\section*{Subbands of parallel and perpendicular bands of a symmetric top}

\textbf{Lecturer:} A band of a symmetric top splits into subbands, one for each allowed pair of values $K''$ and $K'$, where $K$ is the magnitude of the angular momentum about the figure axis in the lower and the upper level. We want their origins for two cases: a transition moment along the axis (parallel band) and a moment at right angles to it (perpendicular band) with a degenerate upper state. The $\tilde B$--$\tilde X$ Rydberg band of NH$_3$ sets the scene, and at the end I use a model top of that kind with assumed constants.

These are the premises. The molecule has a threefold axis $z$. The states are spin-free. Each band joins two isolated vibronic levels, so mixing with other levels is left out. The rotor is rigid within each level. Angular momenta are in units of $\hbar$ and energies are in wavenumbers. $A$ is the rotational constant about $z$ and $B$ the one about any perpendicular axis, whether the top is prolate or oblate. For an oblate top many authors write $C$ for my $A$. One prime marks the upper level, two primes the lower.

\textbf{Student:} Then the energy is $BJ(J+1)+(A-B)K^2$ and we subtract. Why a whole office hour?

\textbf{Lecturer:} Because that formula assumes that all the angular momentum belongs to the turning frame. Let $\mathbf J$ be the total and $\mathbf G$ the internal angular momentum, from electrons and vibrations. The frame carries $\mathbf J-\mathbf G$, so
\begin{equation}
H=A(J_z-G_z)^2+B\left[(J_x-G_x)^2+(J_y-G_y)^2\right].
\label{eq:H}
\end{equation}
The components of $\mathbf J$ along the molecular axes act on the Euler angles, those of $\mathbf G$ on internal coordinates. They commute, and the squares expand to
\begin{equation}
\begin{aligned}
H={}&B\mathbf J^2+(A-B)J_z^2-2AJ_zG_z-2B(J_xG_x+J_yG_y)\\
&+AG_z^2+B(G_x^2+G_y^2).
\end{aligned}
\label{eq:expanded}
\end{equation}

\textbf{Student:} The terms with $G_x$ and $G_y$ change $k$, the eigenvalue of $J_z$. You can't just drop them.

\textbf{Lecturer:} I won't drop them; symmetry removes them. Take a degenerate level with real functions $|x\rangle,|y\rangle$ that rotate like the coordinates $x,y$. Each $G_\alpha$ is Hermitian and purely imaginary, so its matrix in this real basis is imaginary and antisymmetric. A two-by-two matrix of that sort has one free number:
\begin{equation}
G_\alpha\to g_\alpha S,\qquad
S=\begin{pmatrix}0&-i\\ i&0\end{pmatrix}.
\end{equation}
Let $D$ be the rotation of the internal coordinates by $\varphi=2\pi/3$. In the pair it acts as
\begin{equation}
r=\begin{pmatrix}\cos\varphi&-\sin\varphi\\ \sin\varphi&\cos\varphi\end{pmatrix}
=\cos\varphi\,\mathbf 1-i\sin\varphi\,S ,
\end{equation}
which commutes with $S$. So $DG_xD^{-1}$ has the same matrix as $G_x$. But the three operators $G_x$, $DG_xD^{-1}$ and $D^2G_xD^{-2}$ are components along three directions in a plane, $120^\circ$ apart, and they add to zero. Hence $3g_xS=0$ and $g_x=0$. The same argument gives $g_y=0$. It doesn't touch $G_z$, which $D$ leaves unchanged.

\textbf{Student:} And the squares in the last line of \eqref{eq:expanded}? They could still split the pair.

\textbf{Lecturer:} Their sum is real and unchanged by $D$. Its matrix in the pair is therefore real, symmetric and commutes with $r$, hence with $S$. Commuting with $S$ forces equal diagonal elements and zero off-diagonal ones. The squares give both functions the same shift, which I put into the vibronic energy.

What remains is $g_z$, and I call it $\zeta$. The eigenvectors of $S$ are
\begin{equation}
|l=\pm1\rangle=\frac{|x\rangle\pm i|y\rangle}{\sqrt2},\qquad
\langle l|G_z|l\rangle=\zeta l .
\end{equation}
The label $l$ says how the function rotates; $\zeta$ says how much angular momentum goes with it, and it may have either sign. The rotational term of the degenerate level is
\begin{equation}
F(J,k,l)=BJ(J+1)+(A-B)k^2-2A\zeta kl .
\label{eq:F}
\end{equation}
For a nondegenerate level the function can be chosen real. Then $\langle G_\alpha\rangle$ is both imaginary and real, so it vanishes, and \eqref{eq:F} holds with $l=0$.

\textbf{Student:} Fine, now the selection rules. I'd say $\Delta k=\pm1$ for a perpendicular band and $l=\pm1$ for the upper state. That makes four combinations, and $kl$ has different signs among them. Do I get twice as many subbands?

\textbf{Lecturer:} No, since the two signs are tied together, and the tie decides the final formula. Let the light be polarised along the space-fixed axis $Z$. With direction cosines $\lambda_\alpha$ between $Z$ and the molecular axes, and $\mu_\pm=\mu_x\pm i\mu_y$, $\lambda_\pm=\lambda_x\pm i\lambda_y$, the dipole component is
\begin{equation}
\mu_Z=\lambda_z\mu_z+\tfrac12\left(\lambda_-\mu_++\lambda_+\mu_-\right).
\label{eq:mu}
\end{equation}
Multiply out the bracket and the cross terms $\lambda_x\mu_y$ and $\lambda_y\mu_x$ cancel.

\textbf{Student:} So $\mu_+$ comes with $\lambda_-$. That looks as if an internal step up goes with a rotational step down.

\textbf{Lecturer:} Test it on the functions. With Euler angles $\theta,\chi$, where $\chi$ turns the molecule about its own axis,
\begin{equation}
\lambda_x=-\sin\theta\cos\chi,\quad
\lambda_y=\sin\theta\sin\chi,\quad
\lambda_z=\cos\theta,\quad
J_z=-i\frac{\partial}{\partial\chi}.
\end{equation}
Therefore $\lambda_-=-\sin\theta\,e^{i\chi}$. Acting on a rotational function proportional to $e^{ik\chi}$, it gives one proportional to $e^{i(k+1)\chi}$. So $\lambda_-$ raises $k$ by one, $\lambda_+$ lowers it by one, and $\lambda_z$ leaves it alone.

\textbf{Student:} That settles the rotational factor. What stops $\mu_+$ from reaching $l=-1$? The molecule has a threefold axis, not a continuous one, so $l$ isn't conserved.

\textbf{Lecturer:} A threefold axis is enough. The lower state is nondegenerate and real, so $D$ multiplies it by a real cube root of one, which is $1$. Also $D|l\rangle=e^{-il\varphi}|l\rangle$. Write $\mu_m$ with $m=0,\pm1$ for $\mu_z,\mu_\pm$; then $D\mu_mD^{-1}=e^{-im\varphi}\mu_m$. Inserting $D^{-1}D$ twice gives
\begin{equation}
\langle l|\mu_m|0\rangle=e^{i(l-m)\varphi}\langle l|\mu_m|0\rangle .
\end{equation}
A nonzero element needs $l-m$ to be a multiple of $3$. Since $|l-m|\le2$, this means $l=m$. Together with \eqref{eq:mu} we have
\begin{equation}
\begin{aligned}
\text{parallel:}\quad&\Delta k=0,\quad l=0;\\
\text{perpendicular:}\quad&\Delta k=l=\pm1 .
\end{aligned}
\label{eq:rules}
\end{equation}

\textbf{Student:} So two of my four combinations vanish. Let me do the parallel band. Both levels have $l=0$ and the same $k$, with $K=|k|$. I subtract the terms:
\begin{equation}
\begin{aligned}
\nu={}&\nu_0+B'J'(J'+1)-B''J''(J''+1)\\
&+\left[(A'-B')-(A''-B'')\right]K^2 .
\end{aligned}
\end{equation}

\textbf{Lecturer:} Here $\nu_0$ is the difference of the vibronic energies, with the constant shifts included. The subband origin is the part that doesn't depend on $J'$ or $J''$:
\begin{equation}
\boxed{\;\nu_{\parallel}(K)=\nu_0+\Delta\,K^2,\qquad
\Delta=(A'-B')-(A''-B'')\;}
\label{eq:par}
\end{equation}
If $\Delta=0$, all parallel subbands share one origin.

\textbf{Student:} For the perpendicular band I start from $k''=K\ge0$. Do I need negative $k''$ as well?

\textbf{Lecturer:} Reversing the signs of $k''$, $k'$ and $l$ together changes neither $k^2$ nor $kl$. It gives the same wavenumbers, so $k''=K\ge0$ covers all origins. By \eqref{eq:rules} the upper level has $k'=K\pm1$ and $l=\pm1$, with the same sign in both places.

\textbf{Student:} Then the part without $J$ is
\begin{equation}
\nu_\perp^\pm(K)=\nu_0+(A'-B')(K\pm1)^2\mp2A'\zeta(K\pm1)-(A''-B'')K^2 .
\label{eq:raw}
\end{equation}
I expand the two pieces that hold $K\pm1$:
\begin{equation}
\begin{aligned}
(A'-B')(K\pm1)^2&=(A'-B')K^2\pm2(A'-B')K+(A'-B'),\\
\mp2A'\zeta(K\pm1)&=\mp2A'\zeta K-2A'\zeta .
\end{aligned}
\end{equation}

\textbf{Lecturer:} Collect the powers of $K$. The constants give $A'-B'-2A'\zeta$, the linear terms $\pm2(A'-B'-A'\zeta)K$, and the quadratic ones $\Delta K^2$:
\begin{equation}
\boxed{\;
\begin{aligned}
\nu_\perp^\pm(K)={}&\nu_0+A'(1-2\zeta)-B'\\
&\pm2\left[A'(1-\zeta)-B'\right]K+\Delta K^2
\end{aligned}\;}
\label{eq:perp}
\end{equation}

\textbf{Student:} I don't trust the sign of $\zeta$ yet. Had you tied $\Delta k=+1$ to $l=-1$, you'd have $1+\zeta$ in the bracket, and it would look just as tidy.

\textbf{Lecturer:} Then test a case you can solve without the formula. Put $\zeta=1$: the upper state carries one full unit of internal angular momentum along $z$. The frame itself turns with $k'-l=K\pm1\mp1=K$, as it did before the transition. Its energy about $z$ must then be $A'K^2$, apart from a constant. With $\zeta=1$, \eqref{eq:raw} becomes
\begin{equation}
\nu_\perp^\pm(K)=\nu_0-A'+A'K^2-B'(K\pm1)^2-(A''-B'')K^2 ,
\label{eq:check}
\end{equation}
because $(K\pm1)^2\mp2(K\pm1)=K^2-1$. The term linear in $K$ that came with $A'$ has gone, as it must. With $1+\zeta$ it would have doubled.

\textbf{Student:} Accepted. Now the Q branches. I've read that they are spaced by $2[A(1-\zeta)-B]$. Is that a theorem or a rule of thumb?

\textbf{Lecturer:} Let's see what it takes. Put both signs on one axis with $\kappa=\pm K$, so that $\kappa$ runs through all integers. At $K=0$ the two signs give the same origin, so nothing is counted twice. With $s=2[A'(1-\zeta)-B']$, the step between neighbours is
\begin{equation}
\nu_\perp(\kappa+1)-\nu_\perp(\kappa)=s+(2\kappa+1)\Delta .
\label{eq:step}
\end{equation}
The origins are evenly spaced by $s$ if $\Delta=0$. Otherwise the step drifts by $2\Delta$ from one pair to the next. The drift cancels between opposite values of $\kappa$:
\begin{equation}
\nu_\perp(\kappa)-\nu_\perp(-\kappa)=2s\kappa .
\label{eq:sym}
\end{equation}

\textbf{Student:} That is about origins. I asked about Q branches.

\textbf{Lecturer:} A Q line has $J'=J''=J$, so it lies at
\begin{equation}
\nu_Q(\kappa,J)=\nu_\perp(\kappa)+(B'-B'')J(J+1),\qquad J\ge\max(K',K'').
\label{eq:Q}
\end{equation}
If $B'=B''$, every Q line of a subband falls on its origin. If not, the branch starts away from it: at $J=\kappa+1$ for $\kappa\ge0$, where $K'=K''+1$, and at $J=|\kappa|$ for $\kappa<0$, where $K'=K''-1$. So the spacing $s$ holds for the Q branches themselves when $B'=B''$ and $\Delta=0$, which together mean $A'=A''$ as well.

\textbf{Student:} Give me numbers for the ammonia band.

\textbf{Lecturer:} I'll give you numbers for a model of it: an oblate top with a nondegenerate lower level, a degenerate upper level and a perpendicular moment. I assume $A''=6$, $B''=10$, $A'=5$ and $B'=9.5$, all in cm$^{-1}$, and $\zeta=0.8$. The results belong to this model, not to measured NH$_3$. We find
\begin{equation}
s=-17.0\ \mathrm{cm^{-1}},\qquad
\Delta=-0.5\ \mathrm{cm^{-1}} .
\end{equation}
Equations \eqref{eq:perp} and \eqref{eq:Q} then give these positions relative to $\nu_0$, in cm$^{-1}$:

\begin{center}
\begin{tabular}{rccrcr}
$\kappa$ & $K''$ & $K'$ & origin & lowest $J$ & first Q line\\
\hline
$-2$ & 2 & 1 & $19.5$ & 2 & $16.5$\\
$-1$ & 1 & 0 & $4.0$ & 1 & $3.0$\\
$0$ & 0 & 1 & $-12.5$ & 1 & $-13.5$\\
$1$ & 1 & 2 & $-30.0$ & 2 & $-33.0$\\
$2$ & 2 & 3 & $-48.5$ & 3 & $-54.5$\\
\end{tabular}
\end{center}

\textbf{Student:} The subbands with $\Delta K=+1$ run to lower wavenumber. Shouldn't adding rotation cost energy?

\textbf{Lecturer:} At fixed $J$, raising $K$ moves rotation from the perpendicular axes to the figure axis. In this oblate model $A'<B'$, so the move lowers the energy. The positive $\zeta$ lowers it further: without it, $s$ would be $2(A'-B')=-9.0$ cm$^{-1}$, smaller in magnitude.

The subband origins $\nu_\perp(\kappa)-\nu_0$ are plotted against $\zeta$ for $\kappa=-2$ to $2$, with $A''=6$, $B''=10$, $A'=5$ and $B'=9.5$ cm$^{-1}$ held fixed. They lie close together near the left edge and fan out as $\zeta$ grows. Only the origin at $\kappa=-1$ stays put, because its upper level has $K'=0$ and the term $-2A'\zeta k'l$ vanishes.

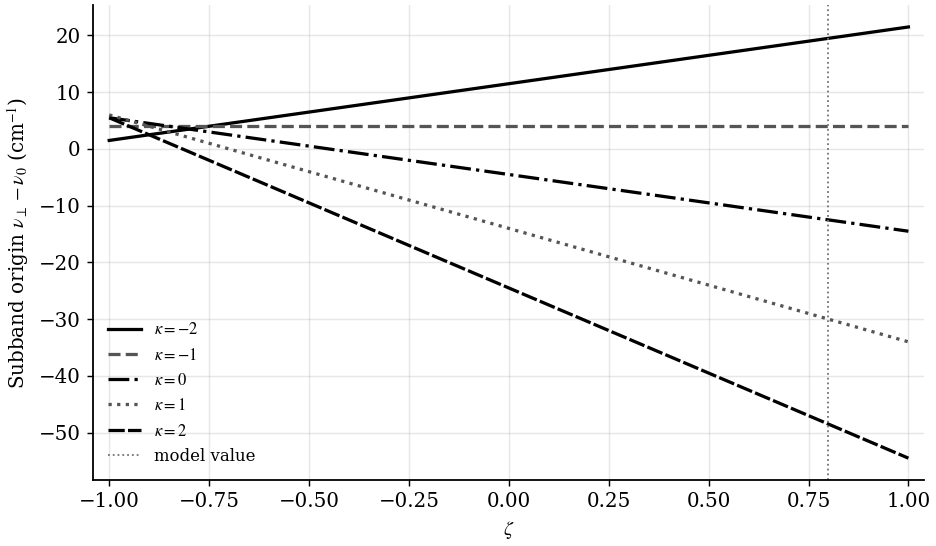

\textbf{Student:} Then I can go backwards and find $\zeta$ from the spectrum. I take the first Q lines at $\kappa=1$ and $\kappa=-1$, divide their difference by 4, and call the result $A'(1-\zeta)-B'$. With the known $A'$ and $B'$ I get $\zeta=0.90$. Your input was $0.8$. Something in your derivation is off.

\textbf{Lecturer:} Something in your reading is off. Equation \eqref{eq:sym} is about origins, and your two lines have different $J$. By \eqref{eq:Q} they are displaced by $6(B'-B'')$ and $2(B'-B'')$. A quarter of the difference puts an extra $B'-B''$ into your bracket and shifts $\zeta$ by
\begin{equation}
-\frac{B'-B''}{A'}=0.10.
\end{equation}
Take the origins from the table instead:
\begin{equation}
\zeta=1-\frac{1}{A'}\left[B'+\frac{\nu_\perp(1)-\nu_\perp(-1)}{4}\right]=0.80,
\end{equation}
which returns the assumed value.